# Input impedance and resonances of the sheath–plasma radial cavity

## Result

A circular discharge of radius $R$ fills the gap $l=d+2s$ between two plane electrodes with a plasma slab of thickness $d$ and two sheaths of width $s$. Let $U(r)$ be the voltage across the gap at radius $r$. For weak skin effect, the impedance at the edge and the centre-to-edge voltage ratio are

$$Z=-j\,\frac{s_e k\,J_0(kR)}{\pi R\,\omega\varepsilon_0\,J_1(kR)},\qquad G=\frac{U(0)}{U(R)}=\frac{1}{J_0(kR)},\tag{1}$$

where

$$s_e=s+\frac{d}{2\varepsilon_p},\qquad k^2=\frac{\omega^2}{c^2}\,\frac{l}{2s_e},\qquad \varepsilon_p=1-\frac{\omega_p^2}{\omega(\omega-j\nu)}.\tag{2}$$

The time factor is $e^{j\omega t}$, so a negative reactance $X=\operatorname{Im}Z$ is capacitive. $J_0$ and $J_1$ are Bessel functions, $\omega_p^2=ne^2/(\varepsilon_0m)$ for electrons of density $n$ and mass $m$, and $\nu$ is their collision frequency. For $|\varepsilon_p|\gg d/2s$ the effective width $s_e$ reduces to the sheath width $s$.

For $\nu=0$ and frequencies below $\omega_s=\omega_p\sqrt{2s/l}$, the quantity $x=kR$ is real, and the following statements hold.

1. The discharge is capacitive for $0<x<x_1$, where $x_1$ = 2.405 is the first zero of $J_0$. At $x_1$ the impedance vanishes and $G$ diverges: this is a series resonance.
2. It is inductive for $x_1<x<x_2$, where $x_2$ = 3.832 is the first positive zero of $J_1$. At $x_2$ the impedance diverges: this is a parallel resonance.
3. A larger radius, gap or frequency raises $x$. A wider sheath or a higher density lowers it. Below $x_1$, the ratio $G$ rises with $x$.

## Premises

- The fields are axisymmetric, have the components $E_r$, $E_z$ and $H_\varphi$, and are linear in the drive. The electrodes at $z=\pm l/2$ are perfect conductors.
- The current is fed uniformly around the edge. Fields outside $r=R$ are not counted in $Z$.
- The sheaths are electron-free layers of fixed width and relative permittivity 1. The plasma is uniform, its electrons are cold, and ions of either sign are immobile at the frequency $\omega$.
- Weak skin effect means that $H_\varphi$ is taken as independent of $z$.

## Proof

### Impedance

Define $U(r)=\int E_z\,dz$ across the gap, and let $I(r)=2\pi rH_\varphi$ be the total axial current inside the radius $r$. The mean inward Poynting flux at the edge is $\tfrac12\operatorname{Re}(UI^*)$, so the input impedance is $Z=U(R)/I(R)$.

Ampère's law gives $dI/dr=2\pi r\,j\omega\varepsilon_0\varepsilon(z)E_z$, with $\varepsilon=1$ in the sheaths and $\varepsilon=\varepsilon_p$ in the plasma. Divide by $\varepsilon$ and integrate across the gap, using $\int dz/\varepsilon=2s_e$. Faraday's law, $\partial_zE_r-\partial_rE_z=-j\omega\mu_0H_\varphi$, is integrated likewise, with $E_r=0$ on both electrodes. The two results are

$$\frac{dI}{dr}=\frac{j\omega\varepsilon_0\pi r}{s_e}\,U,\qquad \frac{dU}{dr}=\frac{j\omega\mu_0 l}{2\pi r}\,I.\tag{3}$$

Eliminating $I$ gives Bessel's equation $U''+U'/r+k^2U=0$, with $k$ from (2). The solution regular on the axis is

$$U=U(0)J_0(kr),\qquad I=\frac{j\omega\varepsilon_0\pi r}{s_ek}\,U(0)J_1(kr).$$

At $r=R$ this proves (1). Since $s_ek^2=\omega^2l/2c^2$, the impedance can also be written

$$Z=-jX_LF(x),\qquad X_L=\frac{\omega\mu_0l}{2\pi},\qquad F(x)=\frac{J_0(x)}{xJ_1(x)}.\tag{4}$$

For small $x$, $F\to2/x^2$, and $Z$ becomes the impedance of the capacitance $\varepsilon_0\pi R^2/2s_e$. The function $F$ is positive below $x_1$ and negative between $x_1$ and $x_2$, which proves statements 1 and 2. The identities $J_0'=-J_1$ and $(xJ_1)'=xJ_0$ give

$$\frac{d\ln|G|}{d\ln x}=\frac1F,\qquad x\frac{dF}{dx}=-(1+x^2F^2).\tag{5}$$

### Dependence on the parameters

Take $R$, $l$, $s$, $n$ and $\omega$ as independent, with $d=l-2s$. For $\nu=0$ put $u=\omega^2/\omega_p^2$ and $q=ul/2s=\omega^2/\omega_s^2$, so that $0<u<q<1$. Then $s_e=s(1-q)/(1-u)$ and

$$x^2=\frac{\omega^2R^2}{c^2}\,\frac{l}{2s}\,\frac{1-u}{1-q}.\tag{6}$$

The sensitivity to a parameter $y$ is $S_y=\partial\ln x/\partial\ln y$. Differentiating (6) gives

$$S_R=1,\qquad S_l=-S_s=\frac{1}{2(1-q)},\qquad S_n=-\frac{q-u}{2(1-q)(1-u)},\qquad S_\omega=1-2S_n.\tag{7}$$

Their signs, together with (5), prove statement 3. As $\omega$ rises from zero to $\omega_s$, $x$ rises monotonically from zero without bound. The first change from capacitive to inductive is therefore the one at $x_1$, and it lies below $\omega_s$.

### Condition for weak skin effect

If the last premise is dropped, a wave $H_\varphi=h(z)J_1(kr)$ obeys $h''=(k^2-\varepsilon\omega^2/c^2)h$ in each layer. Both $h$ and $h'/\varepsilon$ are continuous, and $h'=0$ on the electrodes. The even solution is proportional to $\cosh pz$ in the plasma and to $\cosh a(l/2-|z|)$ in the sheaths, with $p^2=k^2-\varepsilon_p\omega^2/c^2$ and $a^2=k^2-\omega^2/c^2$. Matching at $z=d/2$ requires

$$\frac{p}{\varepsilon_p}\tanh\frac{pd}{2}+a\tanh as=0.\tag{8}$$

Replacing each hyperbolic tangent by its argument returns the $k$ of (2). The premise thus amounts to $|p|d/2\ll1$ and $|a|s\ll1$.

## Question

An oxygen reactor is driven at 60 MHz, and the drive at its edge contains a third harmonic at 180 MHz. The model has the assumed parameters $R$ = 15 cm, $l$ = 20 mm, $s$ = 1 mm and $n$ = 2 × 10¹⁶ m⁻³, and starts with $\nu=0$. The gas is represented by $n$, $s$ and $\nu$, and all numbers below belong to this model.

How does the harmonic respond when

- (a) one of $R$, $l$, $s$, $n$ and $\omega$ is raised by 2 %, the others being held fixed;
- (b) the sheaths thin to 0.6 mm;
- (c) collisions are added;
- (d) the edge current is held fixed instead of the edge voltage?

### Reference state

Equations (1), (4) and (6) give the following values.

| Quantity | Fundamental | Third harmonic |
|---|---|---|
| $q$ | 0.0223 | 0.201 |
| $x$ | 0.603 | 1.98 |
| $X$ (Ω) | −7.92 | −0.926 |
| $G$ | 1.10 | 4.26 |
| $1/F$ | 0.190 | 4.88 |

Both frequencies lie on the capacitive side. The harmonic is nearer to the series resonance, and by (5) its ratio $G$ responds 26 times as strongly to a given fractional change of $x$.

For the harmonic, $u$ = 0.0201, $s_e$ = 0.815 mm and $X_L$ = 4.52 Ω. The skin parameters are $pd/2$ = 0.265 and $as$ = 0.0127. The root of (8) is $kR$ = 1.96, which is 1.3 % below the value from (6) and gives $1/J_0(kR)$ = 4.01. The responses below are those of (1) and (2).

## (a) Small changes

**Reasoning.** Equations (3) describe a radial line whose series inductance is proportional to $l$ and whose shunt capacitance is proportional to $1/s_e$. Raising either shortens the wavelength and moves the harmonic toward the resonance.

- A larger radius holds a larger part of the same wave, so $G$ rises.
- A wider gap adds inductance. It also thickens the plasma, whose negative permittivity lowers $s_e$. Both effects raise $G$.
- Wider sheaths lower the capacitance, so $G$ falls.
- A higher density makes $|\varepsilon_p|$ larger, so the plasma cancels less of the sheath width. Then $s_e$ grows and $G$ falls.
- A higher frequency raises $k$ directly and also lowers $s_e$, so it acts more strongly than the radius.

To first order in $\delta y/y$, equations (4) and (5) give the sizes

$$\frac{\delta G}{G}=\frac{S_y}{F}\,\frac{\delta y}{y},\qquad \delta X=X_L\left[(1+x^2F^2)S_y-b_yF\right]\frac{\delta y}{y}.\tag{9}$$

Here $b_y=1$ for $l$ and $\omega$, which enter $X_L$, and $b_y=0$ for the other parameters. For $1<x<x_1$ one has $1+x^2F^2\ge2xF>2F$, while $S_l$ and $S_\omega$ exceed $1/2$. The first term in the bracket therefore prevails, and $\delta X$ has the sign of $S_y$ in all five cases. A change that raises $G$ also moves the negative reactance toward zero.

**Calculation.** The predicted values come from (9). The calculated values come from (1) and (6) with the changed parameter.

| Raised by 2 % | $S_y$ | $\delta G/G$ predicted (%) | $\delta G/G$ calculated (%) | $\delta X$ predicted (Ω) | $\delta X$ calculated (Ω) |
|---|---|---|---|---|---|
| Radius | 1 | 9.8 | 10.8 | 0.105 | 0.103 |
| Gap | 0.626 | 6.1 | 6.5 | 0.0474 | 0.0477 |
| Sheath width | −0.626 | -6.1 | -5.7 | −0.0659 | −0.0657 |
| Density | −0.115 | -1.1 | -1.1 | −0.0122 | −0.0119 |
| Frequency | 1.23 | 12.0 | 13.7 | 0.111 | 0.111 |

Every calculated change has the predicted sign and differs from the prediction by less than a fifth of it. The frequency has the largest effect on $G$ and the density the smallest.

## (b) Thinning the sheaths through resonance

**Reasoning.** Thinner sheaths raise $x$. If $S_s$ kept its reference value, $x$ would reach $x_1$ at the width $s\,(x_1/x)^{1/S_s}$ = 0.734 mm. Since $q$ grows as $s$ falls, $|S_s|$ grows too, and the resonance must come at a larger width than this estimate. At 0.6 mm the harmonic has therefore passed $x_1$. Provided that it has not passed $x_2$, the reactance is positive and the centre oscillates in antiphase to the edge.

**Calculation.** Solving (6) for the width at which $x=x_i$ gives

$$s_i=\frac l2\left[u+(1-u)\left(\frac{\omega R}{c\,x_i}\right)^2\right].\tag{10}$$

The series resonance lies at $s_1$ = 0.744 mm and the parallel resonance at $s_2$ = 0.415 mm. The new width lies between them. It gives $x$ = 2.80, an inductive reactance of 0.738 Ω and $G$ = −5.36. The harmonic voltage now has a node on the circle $r=Rx_1/x$, at 12.9 cm. The fundamental remains capacitive, and its ratio $G$ rises from 1.10 to 1.17.

## (c) Adding collisions

**Reasoning.** By (2), collisions act as if $n$ were divided by $1-j\nu/\omega$. Equation (6) then holds with $u$ and $q$ multiplied by this factor. To first order in $\nu/\omega$, $\delta\ln n=j\nu/\omega$, and so $\delta\ln x=jS_n\nu/\omega$ is imaginary. In the reference state this turns the phase of $G$ and leaves $|G|$ unchanged to first order. By (4) and (5) the impedance gains the positive real part

$$\operatorname{Re}Z=X_L(1+x^2F^2)\,|S_n|\,\frac{\nu}{\omega}.\tag{11}$$

At $s=s_1$, the collisionless $J_0$ vanishes, and $J_0(x)\approx-J_1(x_1)\,\delta x$. The divergence is replaced by

$$|G|\approx\frac{\omega}{\nu\,|S_n|\,x_1J_1(x_1)},\tag{12}$$

with $S_n$ taken at $s_1$. Doubling $\nu$ should halve this ratio.

**Calculation.** Take an assumed collision frequency $\nu$ = 10⁸ s⁻¹, for which $\nu/\omega$ = 0.0884. In the reference state, (11) predicts a resistance of 0.0538 Ω. Equation (1) with complex $k$ gives 0.0538 Ω and changes $|G|$ by −0.20 %.

At $s_1$ the sensitivity is $S_n$ = −0.175. The predictions are a resistance of 0.0700 Ω and $|G|$ = 51.8, and (1) gives 0.0699 Ω and 51.8. With $\nu$ doubled, (1) gives $|G|$ = 25.9.

Evaluating (1) with complex $k$ over a range of sheath widths carries the harmonic through both resonances, as plotted for $\nu$ = 10⁸ s⁻¹ with $R$, $l$, $n$ and $\omega$ at their reference values. As the sheaths thin, the reactance turns from capacitive to inductive near the collisionless series resonance $s_1$ = 0.744 mm, where the resistance is still small. Near $s_2$ = 0.415 mm the divergence of the parallel resonance is replaced by a finite peak of the resistance, and the reactance swings back to capacitive.

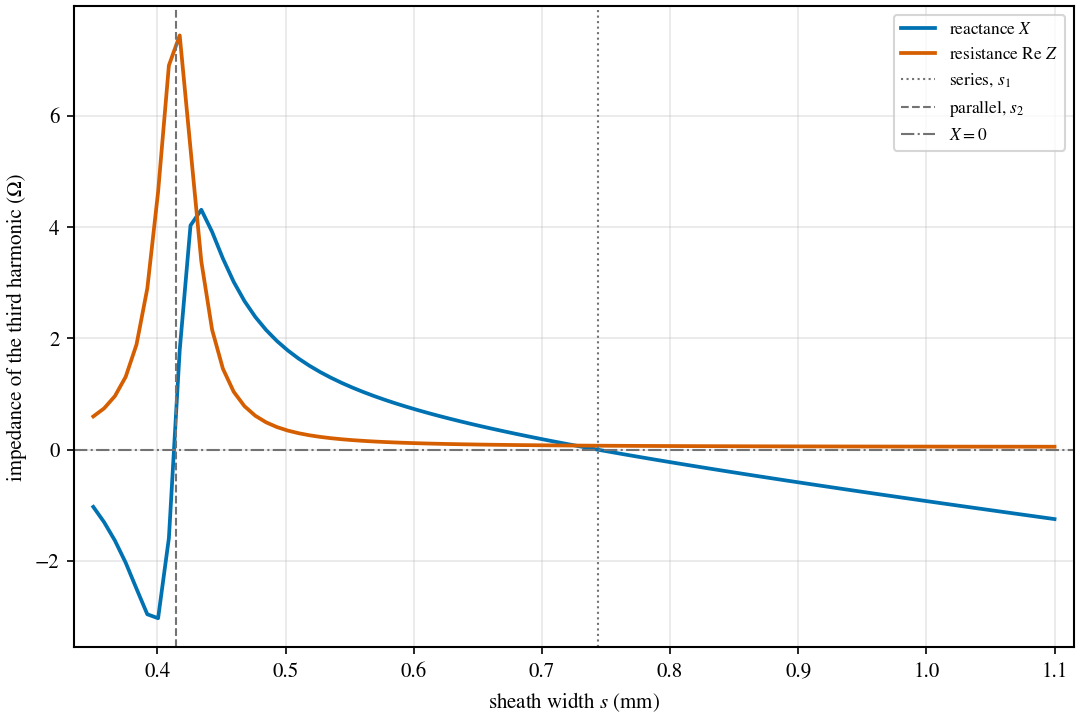

## (d) Holding the current fixed

**Reasoning.** Return to $\nu=0$. At fixed edge voltage the centre voltage is proportional to $G$. At fixed edge current it is $U(0)=GZI(R)$, so that, for constant $X_L$,

$$U(0)=-\frac{jX_L\,I(R)}{xJ_1(x)},\qquad \frac{d\ln|U(0)|}{d\ln x}=-x^2F.\tag{13}$$

Below $x_1$ this slope is negative, whereas the slope $1/F$ at fixed voltage is positive. The response to the sheath width therefore reverses its sign. The slope vanishes at $x_1$ and is positive between $x_1$ and $x_2$, so the centre voltage has a minimum at the series resonance.

**Calculation.** In the reference state the slope is −0.804. For sheaths wider by 2 %, equation (13) predicts a rise of the centre voltage by 1.01 %, and direct evaluation gives 1.02 %. At fixed edge voltage the same change lowers it by 5.7 %.

Thinning the sheaths from 1 mm to $s_1$ at fixed current lowers the centre voltage by 8.3 %, to 3.62 V per ampere of edge current. Under this drive $G$ diverges because the edge voltage goes to zero, while the centre voltage stays finite.